\section*{Premises and conventions}

Three qubits, numbered 1, 2, 3. The basis states $|0\rangle,|1\rangle$ are the eigenstates of $Z$ with eigenvalues $+1,-1$. The other Pauli operators act as
\begin{equation}
X|0\rangle=|1\rangle,\quad X|1\rangle=|0\rangle,\quad
Y|0\rangle=i|1\rangle,\quad Y|1\rangle=-i|0\rangle .
\label{eq:pauli}
\end{equation}
A string such as $XYY$ means $X\otimes Y\otimes Y$, with qubit 1 on the left. The state is
\begin{equation}
|G\rangle=\frac{|000\rangle+|111\rangle}{\sqrt2}.
\label{eq:ghz}
\end{equation}

In each trial one of four tests is drawn: $XXX$, $XYY$, $YXY$ or $YYX$. Each qubit is measured in the direction named by its letter and yields $+1$ or $-1$. The three outcomes are multiplied. The trial is won if the product is $+1$ for $XXX$, or $-1$ for any of the other three.

Quantum premise: the product of the three outcomes has the statistics of the operator string, so an eigenstate of the string gives its eigenvalue with certainty.

Local premises:
\begin{itemize}
\item[(L1)] A variable $\lambda$ fixes values $x_j(\lambda),y_j(\lambda)\in\{+1,-1\}$, the outcomes of $X$ and $Y$ on qubit $j$. They do not depend on what is measured on the other qubits.
\item[(L2)] The distribution of $\lambda$ does not depend on the test drawn.
\end{itemize}

\section*{Quantum predictions}

By \eqref{eq:pauli}, $XXX$ exchanges $|000\rangle$ and $|111\rangle$. A string with one $X$ and two $Y$ also exchanges them, with a factor $i^2=-1$ on $|000\rangle$ and $(-i)^2=-1$ on $|111\rangle$. Hence
\begin{equation}
\begin{aligned}
XXX|G\rangle&=+|G\rangle,\\
XYY|G\rangle&=YXY|G\rangle=YYX|G\rangle=-|G\rangle .
\end{aligned}
\label{eq:eig}
\end{equation}
All four tests are won with certainty.

\section*{The contradiction}

Suppose a model obeying (L1) and (L2) reproduces \eqref{eq:eig}. Each of the four winning conditions then holds for all $\lambda$ outside a set of probability zero. By (L2) the four sets refer to one and the same distribution, so their union has probability zero too. Therefore some $\lambda$ satisfies all four conditions:
\begin{equation}
x_1x_2x_3=+1,\qquad x_1y_2y_3=y_1x_2y_3=y_1y_2x_3=-1 .
\label{eq:four}
\end{equation}
Multiply the last three. Each $y_j$ occurs twice and $y_j^2=1$, so
\begin{equation}
(x_1y_2y_3)(y_1x_2y_3)(y_1y_2x_3)=x_1x_2x_3=(-1)^3=-1 .
\label{eq:contra}
\end{equation}
This contradicts the first condition in \eqref{eq:four}. The contradiction concerns a single $\lambda$ and outcomes that are certain; no inequality between averages enters.

The operators escape it through a sign. Multiply the strings qubit by qubit, using $YY=1$ and $YXY=-X$:
\begin{equation}
(XYY)(YXY)(YYX)=(XYY)\otimes(YXY)\otimes(YYX)\big|_{\text{columns}}=-XXX .
\label{eq:sign}
\end{equation}
Here the columns are the one-qubit products $X\,Y\,Y=X$ on qubit 1, $Y\,X\,Y=-X$ on qubit 2 and $Y\,Y\,X=X$ on qubit 3. Applied to $|G\rangle$, the left side gives $(-1)^3=-1$, which agrees with $XXX=+1$. The numbers $x_j,y_j$ commute and give $+x_1x_2x_3$ instead.

\section*{At most three tests of four}

For any fixed $\lambda$, the product of all four test values is
\begin{equation}
(x_1x_2x_3)(x_1y_2y_3)(y_1x_2y_3)(y_1y_2x_3)
=\prod_{j=1}^{3}x_j^2y_j^2=+1 .
\label{eq:parity}
\end{equation}
The four winning values have product $(+1)(-1)^3=-1$. So at least one test is lost. The choice $x_j=-1$, $y_j=+1$ wins the three mixed tests and loses $XXX$, so three wins are attained.

The bound survives if $\lambda$ fixes probabilities instead of outcomes. Replace (L1) by:
\begin{itemize}
\item[(L1$'$)] Given $\lambda$ and the settings, the three outcomes are independent, and the distribution at qubit $j$ depends on its own setting and $\lambda$.
\end{itemize}
Let $u_j,v_j\in[-1,1]$ be the mean outcomes of $X$ and $Y$ on qubit $j$ at given $\lambda$. Independence turns the mean of each product into a product of means. Define
\begin{equation}
m=u_1u_2u_3-u_1v_2v_3-v_1u_2v_3-v_1v_2u_3 .
\label{eq:m}
\end{equation}
This is linear in each of the six variables separately. A linear function on an interval has its maximum at an end point, so the variables can be moved one after another to $\pm1$ without lowering $m$. At such a corner the four signed terms are $\pm1$ and their product is $-1$ by \eqref{eq:parity}. An odd number of them is $-1$, so $m=2$ or $m=-2$. Hence $m\le2$ for every $\lambda$, and the average over $\lambda$ obeys the same bound.

If a test has target $s=\pm1$ and mean product $E$, its winning probability is $(1+sE)/2$. With the four tests drawn with probability $1/4$ each,
\begin{equation}
P=\frac12+\frac{\langle m\rangle}{8}\le\frac34
\qquad\text{(local models)} .
\label{eq:bound}
\end{equation}

\section*{The quantum score of a general state}

The quantum counterpart of $m$ is the operator
\begin{equation}
M=XXX-XYY-YXY-YYX .
\end{equation}
It is the Hermitian part of $(X+iY)^{\otimes3}$, since the terms with one or three $Y$ carry a factor $\pm i$. From \eqref{eq:pauli}, $X+iY=2|0\rangle\langle1|$. Therefore
\begin{equation}
M=4\bigl(|000\rangle\langle111|+|111\rangle\langle000|\bigr).
\label{eq:M}
\end{equation}
Its eigenvalues are $4$, $-4$ and a sixfold $0$; the eigenvector for $4$ is $|G\rangle$. A density matrix $\rho$ scores
\begin{equation}
P=\frac12+\frac{\mathrm{Tr}(\rho M)}{8}
=\frac12+\mathrm{Re}\,\langle000|\rho|111\rangle .
\label{eq:score}
\end{equation}
It beats the local bound if and only if $\mathrm{Re}\,\langle000|\rho|111\rangle>1/4$.

\section*{Dephasing and readout errors}

Premises of the noise model: $|G\rangle$ is prepared at time zero and waits for a time $t$. In the frame rotating at each qubit's mean precession frequency, the Hamiltonian is $\sum_j\hbar\delta_jZ_j/2$. The detunings $\delta_j$ are constant during a trial, independent, and Gaussian with mean zero and variance $\sigma^2$. The measurement rotations are ideal. Each recorded outcome is flipped with probability $\epsilon$, independently of everything else.

A single qubit prepared in $(|0\rangle+|1\rangle)/\sqrt2$ has
\begin{equation}
\langle X\rangle=\overline{\cos\delta t}=e^{-\sigma^2t^2/2}
\equiv e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma}.
\label{eq:single}
\end{equation}
The three-qubit state acquires the relative phase $\Phi=(\delta_1+\delta_2+\delta_3)t$:
\begin{equation}
|G\rangle\to\frac{e^{-i\Phi/2}|000\rangle+e^{i\Phi/2}|111\rangle}{\sqrt2}.
\end{equation}
Independence makes the mean of $e^{-i\Phi}$ a product of three equal factors, so
\begin{equation}
\langle000|\rho|111\rangle=\tfrac12\,\overline{e^{-i\Phi}}
=\tfrac12\,e^{-3(t/T_2^*)^2}.
\end{equation}
A flip multiplies an outcome by a sign of mean $(1-\epsilon)-\epsilon=1-2\epsilon$. Three independent flips multiply every mean product by $(1-2\epsilon)^3$. With \eqref{eq:score},
\begin{equation}
P=\frac{1+V}{2},\qquad V=(1-2\epsilon)^3e^{-3(t/T_2^*)^2}.
\label{eq:V}
\end{equation}
The condition $P>3/4$ is $V>1/2$. For $2(1-2\epsilon)^3>1$ it reads
\begin{equation}
t<t_*=T_2^*\sqrt{\frac{\ln\bigl[2(1-2\epsilon)^3\bigr]}{3}} .
\label{eq:tstar}
\end{equation}

\section*{A finite run}

Let $W$ be the number of wins in $N$ trials. Each test is drawn uniformly, independently of the past and of the current $\lambda$. A local model may adapt to the past, yet by \eqref{eq:bound} its winning probability given the past is at most $3/4$ in every trial. For $r>1$, a trial thus multiplies the mean of $r^{\text{wins}}$ by at most $1+(r-1)\frac34=(1+3r)/4$. Markov's inequality gives, for a win fraction $w$ with $3/4<w<1$,
\begin{equation}
\mathrm{Prob}(W\ge wN)\le\left[\frac{1+3r}{4\,r^{w}}\right]^N .
\end{equation}
The derivative of the logarithm of the bracket vanishes when $3/(1+3r)=w/r$, so $r=w/[3(1-w)]$, which exceeds 1. Insertion yields
\begin{equation}
\mathrm{Prob}(W\ge wN)\le
\left[\frac{3^{w}}{4\,w^{w}(1-w)^{1-w}}\right]^N .
\label{eq:tail}
\end{equation}

\section*{Illustration: three spins in a Si/SiGe triple dot}

Model system: one electron spin per dot, with its two Zeeman states as $|0\rangle,|1\rangle$ and exchange switched off during the wait. Assumed parameters are $T_2^*=$ 5000 ns and $\epsilon=$ 0.02. The waiting time is $t=$ 1000 ns.

Equation \eqref{eq:V} gives $V=$ 0.785. The winning probability is $P=$ 0.892, above the local bound $3/4$. The sum of the four recorded mean products, taken with the signs in \eqref{eq:m}, is four times $V$, or 3.14, against the local bound 2. By \eqref{eq:tstar}, the advantage of this model device lasts until $t_*=$ 2180 ns.

The winning probability falls as the waiting time grows, and readout errors make it cross the local bound earlier than dephasing alone would. The figure shows $P$ from \eqref{eq:V} against $t$ at fixed $T_2^*=$ 5000 ns, for ideal readout and for the assumed $\epsilon=$ 0.02; the vertical line marks $t_*$ for the latter.

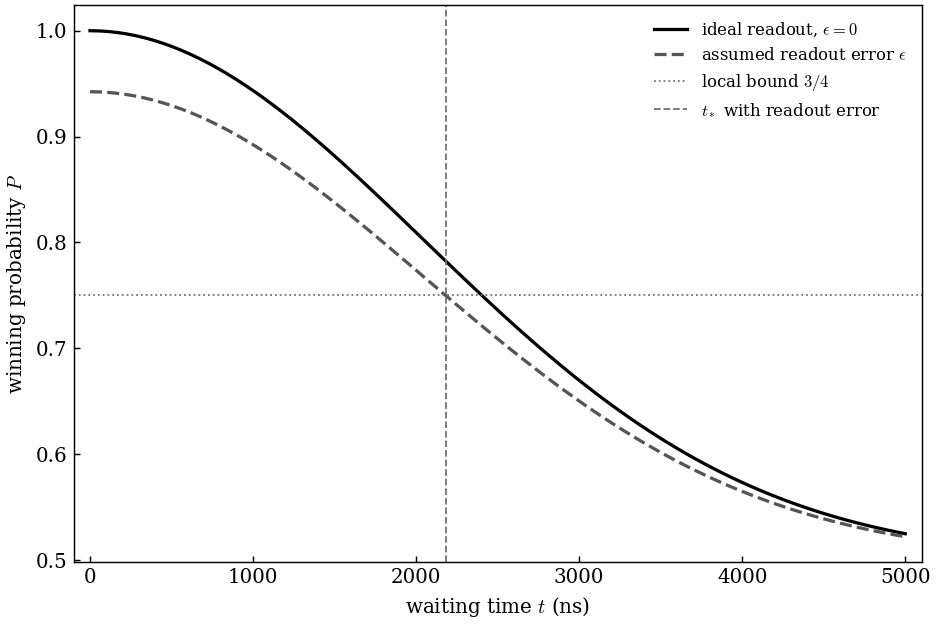

Take as given a run of 100 trials with 89 wins. The bound \eqref{eq:tail} on the probability that a local model wins at least this often is 0.00203.

The locality premise needs its own justification here. Let the outer dots be an assumed 200 nm apart, and let their measurements start together and last an assumed 1000 ns from choice of setting to record. Light in vacuum crosses that distance in 0.667 fs, less than the measurement time. The measurements are therefore not spacelike separated, and (L1$'$) remains a premise about the device. Under that premise and (L2), with the tests drawn uniformly and independently as above, a local model wins at least 89 of 100 trials with probability at most 0.00203.